What replaces Liouville's theorem when the equations of motion contain friction?

I model one bending mode of a silicon AFM cantilever as a linearly damped oscillator,

dq/dt = p/m,  dp/dt = −kq − γp.

The divergence of this flow is −γ, so areas in the (q, p) plane shrink and dq dp is not an invariant measure. The Nosé–Hoover thermostat also contains a friction term, yet a canonical distribution is derived from it by means of a "phase-space compressibility", an "invariant metric" and a "generalised Liouville equation". How are these three things obtained, and how do they lead to an ensemble? What do they give for my cantilever, which just comes to rest?

Answer

The change of phase-space volume can be computed and divided out, which gives an invariant measure. A stationary ensemble built on this measure needs further conditions. The Nosé–Hoover oscillator meets them. The oscillator with constant friction does not, and its only stationary distribution is the state of rest.

Conventions. The state is a point x = (x₁, …, x_N) that obeys

dx/dt = v(x).  (1)

The field v is smooth, and solutions are taken to exist for all positive and negative times, so the map from the starting point y = x(0) to x(t) is smooth and invertible. The volume element is dx = dx₁…dx_N. The derivative ∂/∂t is taken at fixed x, and d/dt = ∂/∂t + v·∇ is the derivative along a trajectory. A quantity is conserved if its d/dt vanishes. The mechanics is classical, and k_B is Boltzmann's constant.

Problem 1. The compressibility and the Jacobian

A small volume dy of starting points is carried into dx = J dy. Find J.

Solution. J is the determinant of the matrix M with elements M_ij = ∂x_i(t)/∂y_j. Differentiating (1) with respect to y_j and using the chain rule gives

dM/dt = AM,  A_ij = ∂v_i/∂x_j,

with A evaluated at x(t) and M equal to the unit matrix at t = 0. Over a short step δt,

M(t + δt) = (1 + A δt) M(t) + O(δt²).

In the determinant of 1 + A δt, every term that contains an off-diagonal element contains at least two of them and is of order δt² or higher. The product of the diagonal elements leaves det(1 + A δt) = 1 + δt tr A + O(δt²). Determinants multiply, so dJ/dt = κJ, where

κ = tr A = ∇·v

is the phase-space compressibility. With J = 1 at t = 0,

J(t; y) = exp[∫₀ᵗ κ(x(s)) ds].  (2)

J is positive, so no absolute value is needed in changes of variables. For a Hamiltonian H, each pair (q, p) contributes ∂²H/∂q∂p − ∂²H/∂p∂q = 0 to κ. Then J = 1, which is Liouville's theorem.

Problem 2. The invariant metric

Let a smooth function w(x, t) satisfy

dw/dt = ∂w/∂t + v·∇w = κ.  (3)

Construct an invariant measure from w. Does such a function exist, and is it unique?

Solution. By (3) the integral in (2) is a difference of end values, so J = exp[w(x(t), t) − w(y, 0)]. Inserting this in dx = J dy and collecting the factors that belong to each time gives

exp[−w(x(t), t)] dx = exp[−w(y, 0)] dy.  (4)

With the notation √g = exp(−w), the integral of √g dx over a region that moves with the flow is constant. The local form of this statement follows from the product rule and (3):

∂√g/∂t + ∇·(v√g) = √g (−∂w/∂t − v·∇w + κ) = 0.  (5)

A solution of (3) exists: trace the point x back through the time t to its starting point y and set w(x, t) = ln J(t; y). This choice explains the word "metric". In coordinates scaled to be dimensionless, define the distance between two neighbouring points as the Euclidean distance between their starting points. Since δy = M⁻¹δx, the metric tensor is (M⁻¹)ᵀM⁻¹. Its determinant is g = 1/J², and so √g = 1/J = exp(−w).

The solution is not unique. Two solutions of (3) differ by a function φ with dφ/dt = 0, and adding any smooth conserved quantity to w gives another solution. The construction above allows w to depend explicitly on time; it does not guarantee a time-independent w.

Problem 3. The generalised Liouville equation

Let f(x, t) √g dx be the probability of finding a member of an ensemble in dx. Find the equation for f, and the rate of change of the Gibbs entropy.

Solution. The density with respect to plain dx is ρ = f√g. Members are neither created nor destroyed, so the probability in a fixed region changes at the rate given by the flux ρv through its boundary. By Gauss's theorem, and because the region is arbitrary,

∂(f√g)/∂t + ∇·(v f√g) = 0.  (6)

This is the generalised Liouville equation. Its time derivative is the partial one, at fixed x. Expanding the products gives

f [∂√g/∂t + ∇·(v√g)] + √g [∂f/∂t + v·∇f] = 0.

The first bracket vanishes by (5), and √g is positive. Hence

df/dt = ∂f/∂t + v·∇f = 0.  (7)

So f is constant along trajectories, and ρ obeys ρ(x(t), t) = ρ(y, 0)/J. Replacing w by w + φ multiplies √g by exp(−φ) and f by exp(φ). It leaves ρ, and with it every average, unchanged.

For a smooth density define S = −k_B ∫ρ ln(ρV₀) dx, where V₀ is a fixed reference volume and the integrals are taken to converge. Change variables from x to y, using ρ(x, t) dx = ρ(y, 0) dy. This gives S(t) − S(0) = k_B ∫ρ(y, 0) ln J dy, and with d(ln J)/dt = κ,

dS/dt = k_B ⟨κ⟩,  (8)

where ⟨…⟩ is the ensemble average at time t. A smooth stationary density of finite entropy must therefore have ⟨κ⟩ = 0.

Problem 4. The ensemble

Let Λ₁, …, Λ_c be conserved quantities whose gradients are linearly independent on the level set Λ_j = C_j. Construct an ensemble on this set. When is it stationary, and when does it give time averages?

Solution. Any function of conserved quantities is conserved and so solves (7). Take for f a product of narrow normalised peaks in the variables Λ_j − C_j and let their widths go to zero. Multiplying by √g and normalising gives

ρ = Z⁻¹ exp(−w) ∏_j δ(Λ_j − C_j),  (9)

Z = ∫ exp(−w) ∏_j δ(Λ_j − C_j) dx.  (10)

By (4) and the conservation of the Λ_j, Z does not depend on time. Expression (9) is a probability distribution obeying (6) if Z is finite and non-zero. It is stationary if, in addition, neither w nor any Λ_j depends explicitly on time.

For time averages add the premise of ergodicity: every invariant subset of the level set has probability 0 or 1 under the stationary distribution (9). Birkhoff's theorem then states that the time average of an integrable observable equals its average over (9), for almost every starting point.

This premise requires the Λ_j to fix every conserved quantity φ that has no explicit time dependence. Suppose such a φ is not constant almost everywhere on the level set. A threshold on its value then divides the set into two invariant parts, each with probability strictly between 0 and 1, and the flow is not ergodic. For an ergodic flow a time-independent conserved φ is therefore constant almost everywhere on the level set, and the freedom w → w + φ cancels between (9) and (10).

Problem 5. Friction as a dynamical variable

For n coordinates with H = Σp_i²/(2m) + U(q), the Nosé–Hoover equations are

dq_i/dt = p_i/m,
dp_i/dt = −∂U/∂q_i − ζp_i,
dη/dt = ζ,
dζ/dt = (Σp_i²/m − n k_B T)/μ.

Here T is the set temperature and μ > 0 is the thermostat inertia. Assume that exp(−H/k_B T) is integrable. Find the ensemble built on the extended energy, and show what a second conserved quantity does to it.

Solution. Each momentum contributes −ζ to the divergence, and the other variables contribute nothing. Thus κ = −nζ = d(−nη)/dt, so that w = −nη and √g = exp(nη), with no explicit time dependence. The extended energy

H′ = H + μζ²/2 + n k_B T η

is conserved, because its three terms change at the rates −ζΣp_i²/m, ζ(Σp_i²/m − n k_B T) and n k_B T ζ, which add to zero.

Put δ(H′ − C) into (9) and integrate over η. The delta function fixes nη = (C − H − μζ²/2)/(k_B T) and supplies the factor 1/(n k_B T):

∫ exp(nη) δ(H′ − C) dη = (n k_B T)⁻¹ exp[(C − H − μζ²/2)/(k_B T)].  (11)

The remaining integrals are finite, so the ensemble is stationary. It is canonical in (q, p) and Gaussian in ζ, with ⟨κ⟩ = −n⟨ζ⟩ = 0. The Boltzmann factor has come from the metric factor exp(nη).

Now take one free particle on a ring, so that n = 1 and U = 0. Then d(p exp η)/dt = (−ζp + ζp) exp η = 0, and p exp η keeps its initial value P, taken to be non-zero. Including δ(p exp η − P) and using it for the η integral gives a weight proportional to

|p|⁻¹ δ(p²/(2m) + μζ²/2 + k_B T ln(P/p) − C),

for p of the same sign as P and for C above the minimum of the function it is subtracted from. The momentum cannot change sign, and (p, ζ) is confined to a curve. This distribution is not canonical.

Problem 6. Two metrics for the damped oscillator

Take dq/dt = p/m and dp/dt = −kq − γp, with ω₀² = k/m and constant γ in the range 0 < γ < 2ω₀. Find one solution of (3) that depends on time and one that does not.

Solution. The compressibility is κ = −γ, so J = exp(−γt) for every starting point. The first solution is immediate:

w₁ = −γt,  √g₁ = exp(γt).

For the second, define Ω = √(ω₀² − γ²/4) and the variables u = Ωq and z = p/m + γq/2. The equations of motion become

du/dt = Ωz − γu/2,  dz/dt = −Ωu − γz/2.

They describe a uniform rotation combined with a uniform contraction. Write u = R sin θ and z = R cos θ, and define

G = mR²/2 = p²/(2m) + kq²/2 + γqp/2.

G is positive everywhere except at the origin, and its level curves are ellipses. The equations for u and z give dR/dt = −γR/2 and dθ/dt = Ω, and hence

dG/dt = −γG,  dθ/dt = Ω.  (12)

The area element follows from du dz = (Ω/m) dq dp, du dz = R dR dθ and dG = mR dR:

dq dp = dG dθ/Ω.  (13)

An ellipse of given G therefore encloses the area 2πG/Ω.

By (12), d(ln G)/dt = −γ = κ. With a constant reference energy G_r, the second solution on the plane without its origin is

w₂ = ln(G/G_r),  √g₂ = G_r/G.

The difference w₂ − w₁ = ln[G exp(γt)/G_r] is conserved, as Problem 2 requires.

Problem 7. The ensembles of the damped oscillator

Apply (9) and (10) with each metric. Is there a stationary ensemble?

Solution. With w₁, take the conserved quantity Λ = G exp(γt) and give it the value G₀ > 0. By (13),

Z = ∫ exp(γt) δ(G exp(γt) − G₀) dG dθ/Ω = 2π/Ω.

This is finite and constant, and the ensemble is

ρ = (Ω/2π) δ(G − G₀ exp(−γt)).  (14)

It describes oscillators with uniformly distributed phase θ on a shrinking ellipse. It is normalised and solves (6), but it is not stationary. Fixing the other conserved quantity, θ − Ωt, as well would select a single oscillator.

Each member moves as q = a₀ exp(−γt/2) sin θ, where the initial amplitude a₀ is defined by G₀ = mΩ²a₀²/2. Averaging over θ gives

⟨q²⟩ = (a₀²/2) exp(−γt).  (15)

With w₂, a stationary ensemble calls for a conserved quantity free of explicit time. By (12),

Λ = θ + (Ω/γ) ln(G/G_r),  taken modulo 2π,

is one, since its rate of change is Ω − Ω = 0. Each of its level sets is a single spiral trajectory, so no further independent quantity of this kind is left to fix. The θ integral over the 2π-periodic delta function equals 1, and the range G₁ < G < G₂ contributes

(G_r/Ω) ∫ dG/G = (G_r/Ω) ln(G₂/G₁)

to Z. This diverges both for G₁ → 0 and for G₂ → ∞. The measure dq dp/G is invariant and independent of time, but it cannot be normalised.

No other choice of metric removes the obstacle. Let W(b) be the probability that G ≤ b in a stationary ensemble. A member has G ≤ b at time t if and only if it had G ≤ b exp(γt) at time zero, so W(b) = W(b exp(γt)). Letting t → ∞ gives W(b) = 1 for every b > 0. The only stationary probability distribution is therefore δ(q)δ(p), the oscillator at rest. This agrees with (8), by which a smooth ensemble loses entropy at the constant rate k_B γ.

Problem 8. The silicon cantilever

A rectangular silicon beam, clamped at one end, lies along [100]. It has length L = 200 µm, width B = 30 µm and thickness D = 4 µm. Treat it as an Euler–Bernoulli beam, and model its motion by one damped coordinate, the tip deflection q, with k equal to the static tip stiffness. The elastic constants are C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (compiled values, Oses 2018). The undamped frequency ω₀/2π = 120 kHz and the quality factor Q = ω₀/γ = 300 are assumed parameters, so the results that depend on them belong to the model.

The ensemble (14) starts with the amplitude a₀ = 10 nm. Find κ, J, √g₁ and the root-mean-square deflection. Compare with the same oscillator when a Nosé–Hoover thermostat at T = 300 K replaces the constant friction.

Solution. Under uniaxial stress along [100], let ε₁ be the axial strain and ε₂ the strain in each transverse direction. Zero transverse stress requires C₁₂ε₁ + (C₁₁ + C₁₂)ε₂ = 0. The axial stress C₁₁ε₁ + 2C₁₂ε₂ then equals Yε₁, with Young's modulus

Y = C₁₁ − 2C₁₂²/(C₁₁ + C₁₂) = 130 GPa.

A tip force F produces the curvature F(L − s)/(YI) at the distance s from the clamp, where I = BD³/12. Multiplying by the lever arm L − s and integrating along the beam gives the tip deflection FL³/(3YI). Thus

k = YBD³/(4L³) = 7.80 N/m,
m = k/ω₀² = 1.37 × 10⁻¹¹ kg,
κ = −γ = −ω₀/Q = −2510 s⁻¹.

The condition γ < 2ω₀ is met. Every area in phase space shrinks by the factor e in the time 1/γ = 0.398 ms. In one period 2π/Ω it is multiplied by J = exp(−2πγ/Ω) = 0.9793.

The initial ellipse has G₀ = 3.90 × 10⁻¹⁶ J and encloses the area 2πG₀/Ω = 3.25 × 10⁻²¹ J s. From J = exp(−γt), √g₁ = exp(γt) and (15), with q_rms = √⟨q²⟩:

At t = 1 ms: J = 0.0810, √g₁ = 12.3, q_rms = 2.01 nm.
At t = 2 ms: J = 0.00656, √g₁ = 152, q_rms = 0.573 nm.
At t = 5 ms: J = 3.49 × 10⁻⁶, √g₁ = 2.87 × 10⁵, q_rms = 0.0132 nm.

At each time the enclosed area is J times the initial one, so its invariant measure, √g₁ times the area, remains 3.25 × 10⁻²¹ J s.

With the thermostat, (11) applies with n = 1 and U = kq²/2. The distribution of q is Gaussian with ⟨q²⟩ = k_B T/k, whatever the value of μ, so

q_rms = √(k_B T/k) = 0.0230 nm.

This is an average over the stationary ensemble. Ergodicity has not been assumed for the thermostatted oscillator, so the value is not claimed as the time average along one trajectory.

By (15), the damped ensemble passes through this value at

t = γ⁻¹ ln[k a₀²/(2k_B T)] = 4.56 ms

and continues towards zero. Both versions of the cantilever have an invariant measure and obey the generalised Liouville equation (6). With the thermostat, ⟨κ⟩ = 0 and a time-independent metric gives a finite Z, so there is a stationary canonical ensemble. With constant friction, κ = −γ everywhere, the time-independent metric gives an infinite Z, and the one stationary distribution is the cantilever at rest.

The plot below shows q_rms against time on a logarithmic scale, for constant friction with a₀ = 10 nm, ω₀/2π = 120 kHz and Q = 300, and for the stationary ensemble of the thermostat at T = 300 K. The thermostatted value stays at 0.0230 nm. The damped ensemble follows a straight line, since by (15) its q_rms is proportional to exp(−γt/2), and it crosses the thermal value at t = 4.56 ms without levelling off.

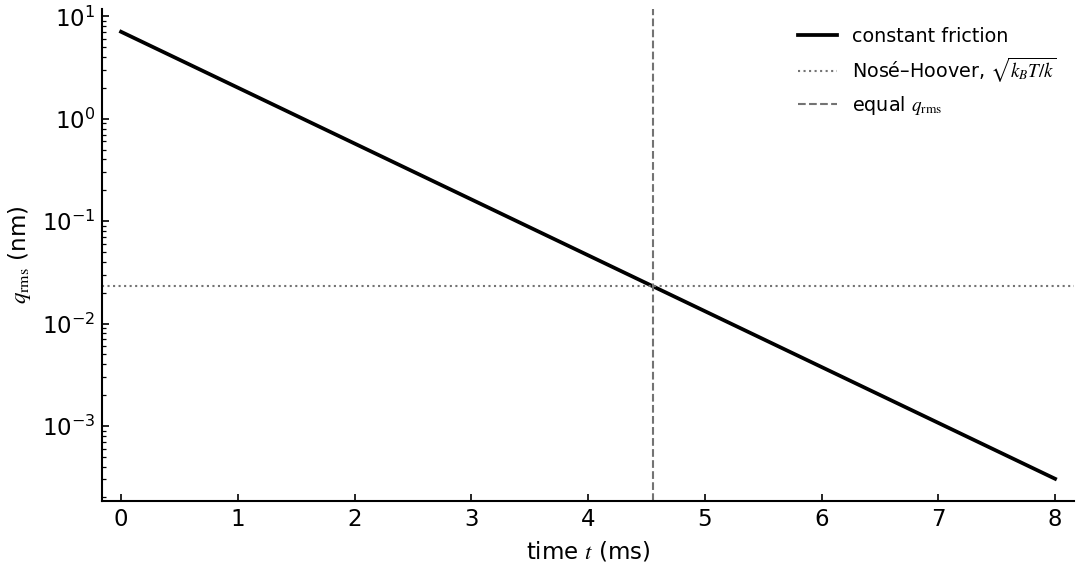

